# Charge decay in ionised air: margin comments on a wrong time constant

**Beside the problem.** The attempt below is wrong, because it ignores the charge bound by a nearby grounded surface.

The floor of an open polymer carrier lies on a grounded bench. We model it as an insulating slab of thickness $d$ and relative permittivity $\varepsilon_r$, with a uniform free charge density $\sigma>0$ on its top face. Air of permittivity $\varepsilon_0$ extends a height $h$ above that face to a grounded plane, the housing of a soft X-ray ioniser. Fields are quasi-static and one-dimensional, without edge effects. An area $A$ of the face holds the charge $Q=\sigma A$ at a potential $V$ relative to ground.

**Beside "undepleted".** The ioniser is assumed to keep the density of negative ions at the face at a constant value $n$. Each has charge $-e$ and drifts at speed $\mu E_a$, where $\mu>0$ is a constant mobility and $E_a$ is the upward field in the air. The model leaves out diffusion, air flow, photoemission and net space charge in the air. Positive ions drift away from the face, which emits none, so the negative ions carry the current that reaches it:

$$\frac{d\sigma}{dt}=-en\mu E_a. \tag{1}$$

**The wrong attempt.** "By Gauss's law the charge $Q$ sends a flux $Q/\varepsilon_0$ into the air, so

$$E_a=\frac{\sigma}{\varepsilon_0}. \qquad\text{(wrong)} \tag{2}$$

Insertion in (1) gives an exponential decay with time constant

$$\tau_0=\frac{\varepsilon_0}{en\mu}. \qquad\text{(wrong for this carrier)} \tag{3}$$

The geometry has dropped out, so it does not matter where the carrier stands."

**The symptom.** Find $V$ along two paths. Going up to the housing, (2) gives $V=\sigma h/\varepsilon_0$. Going down to the bench gives $V=0$, since (2) has spent all the flux on the air and left no field in the polymer. Both paths end at ground, yet they assign two different potentials to the same face. The attempted field therefore violates $\oint\mathbf E\cdot d\mathbf l=0$.

**The faulty line.** It is (2). A Gaussian pillbox around the charged face has a lower side as well as an upper one. With $E_p$ the downward field in the polymer, Gauss's law and the agreement of the two paths require

$$\varepsilon_0E_a+\varepsilon_r\varepsilon_0E_p=\sigma,\qquad E_ah=E_pd=V. \tag{4}$$

Eliminating the fields gives $Q=CV$, with

$$C=C_a+C_b,\qquad C_a=\frac{\varepsilon_0A}{h},\qquad C_b=\frac{\varepsilon_r\varepsilon_0A}{d}.$$

The share $C_aV$ sends its field lines through the ionised air. The share $C_bV$ is *bound* by the bench: its field lines run through the polymer to induced charge on the bench, and they collect no ions. Line (2) must read

$$E_a=\frac{C_a}{C}\,\frac{\sigma}{\varepsilon_0}. \tag{5}$$

As $d\to0$ at fixed $\sigma$, this field vanishes, whereas (2) would keep drawing ions at the full rate.

**The mended derivation.** Take an object of fixed shape whose charged surface stays an equipotential throughout the decay, as the face of the uniform slab does. Assume linear dielectrics that carry no free charge elsewhere and collect none, all other conductors grounded and the same premises about the ions. By the definition of $C_a$, the flux of $\mathbf E$ from the object into ionised air is $C_aV/\varepsilon_0$. Integrating (1) over the exposed surface and using $Q=CV$ gives

$$C\frac{dV}{dt}=-\frac{en\mu}{\varepsilon_0}\,C_aV.$$

Starting from $V_0$, the potential decays as

$$V=V_0e^{-t/\tau},\qquad \boxed{\tau=\frac{C}{C_a}\,\frac{\varepsilon_0}{en\mu}}. \tag{6}$$

For a negative object, $n$ and $\mu$ are those of the positive ions. The attempt is recovered when $C_a=C$.

**Beside "bound".** Bound charge is neutralised too. The two shares keep the ratio $C_b/C_a$, so both fall with $V$, and the ions deliver in total a charge of magnitude

$$\int_0^\infty\frac{en\mu}{\varepsilon_0}\,C_aV_0e^{-t/\tau}\,dt=CV_0.$$

The current is set by $C_a$ and the charge to be removed by $C$, which is why their ratio appears in (6).

**The size of the error.** For the carrier on the bench,

$$\frac{\tau}{\tau_0}=1+\frac{\varepsilon_rh}{d}.$$

Take the assumed model parameters $n$ = 10⁶ cm⁻³, $\mu$ = 1.5 cm²/(V s), $\varepsilon_r$ = 2.5, $d$ = 5 mm and $h$ = 100 mm. The bench then binds 98.0 % of the charge. The attempt gives $\tau_0$ = 0.368 s, while the model's time constant is $\tau$ = 18.8 s, longer by a factor of 51.

A fall from $V_0$ = 1000 V to $V_1$ = 100 V takes $\tau\ln(V_0/V_1)$ = 43.3 s. The attempt promises 0.848 s, at which moment the face still stands at $V_0(V_1/V_0)^{C_a/C}$ = 956 V.

**Beside "nearby".** Lower the bench to leave an air gap $g$, assumed free of ions, beneath the uncharged underside of the slab. Slab and gap are capacitors in series, so

$$C_b=\frac{\varepsilon_0A}{g+d/\varepsilon_r},\qquad \frac{\tau}{\tau_0}=1+\frac{h}{g+d/\varepsilon_r}.$$

| Gap $g$ (mm) | Error factor $\tau/\tau_0$ | $\tau$ (s) |
|---|---|---|
| 0 | 51 | 18.8 |
| 2 | 26 | 9.58 |
| 10 | 9.33 | 3.44 |
| 100 | 1.98 | 0.730 |

The factor tends to 1 as $g\to\infty$. It exceeds 2 whenever the bench's air-equivalent distance from the charged face, $g+d/\varepsilon_r$, is smaller than $h$.

The plot below shows $\tau$ against the gap on logarithmic axes, with $h$ = 100 mm, $d$ = 5 mm, $\varepsilon_r$ = 2.5 and the same $n$ and $\mu$ as before. While $g$ is well below $d/\varepsilon_r$ = 2.0 mm, the time constant stays near its value on the bench, 18.8 s. It then falls, passes $2\tau_0$ at $g$ = 98 mm, and approaches the attempt's constant $\tau_0$ = 0.368 s only for $g\gg h$.

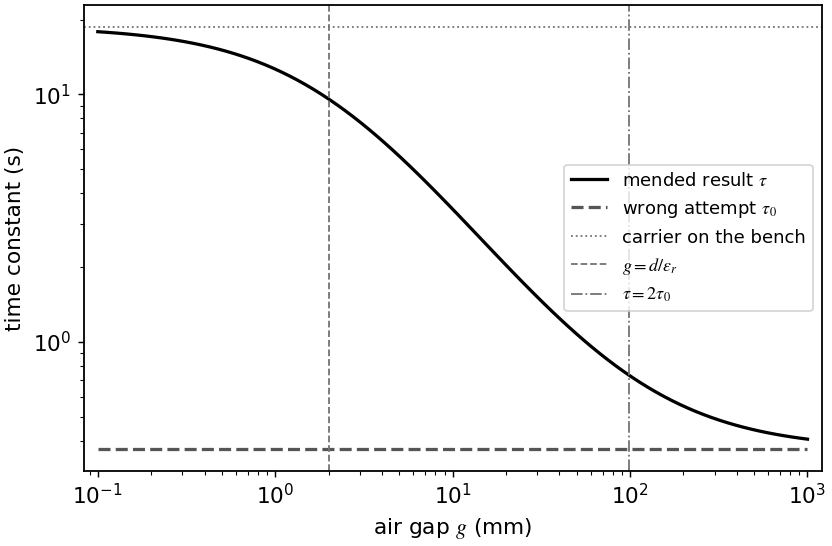

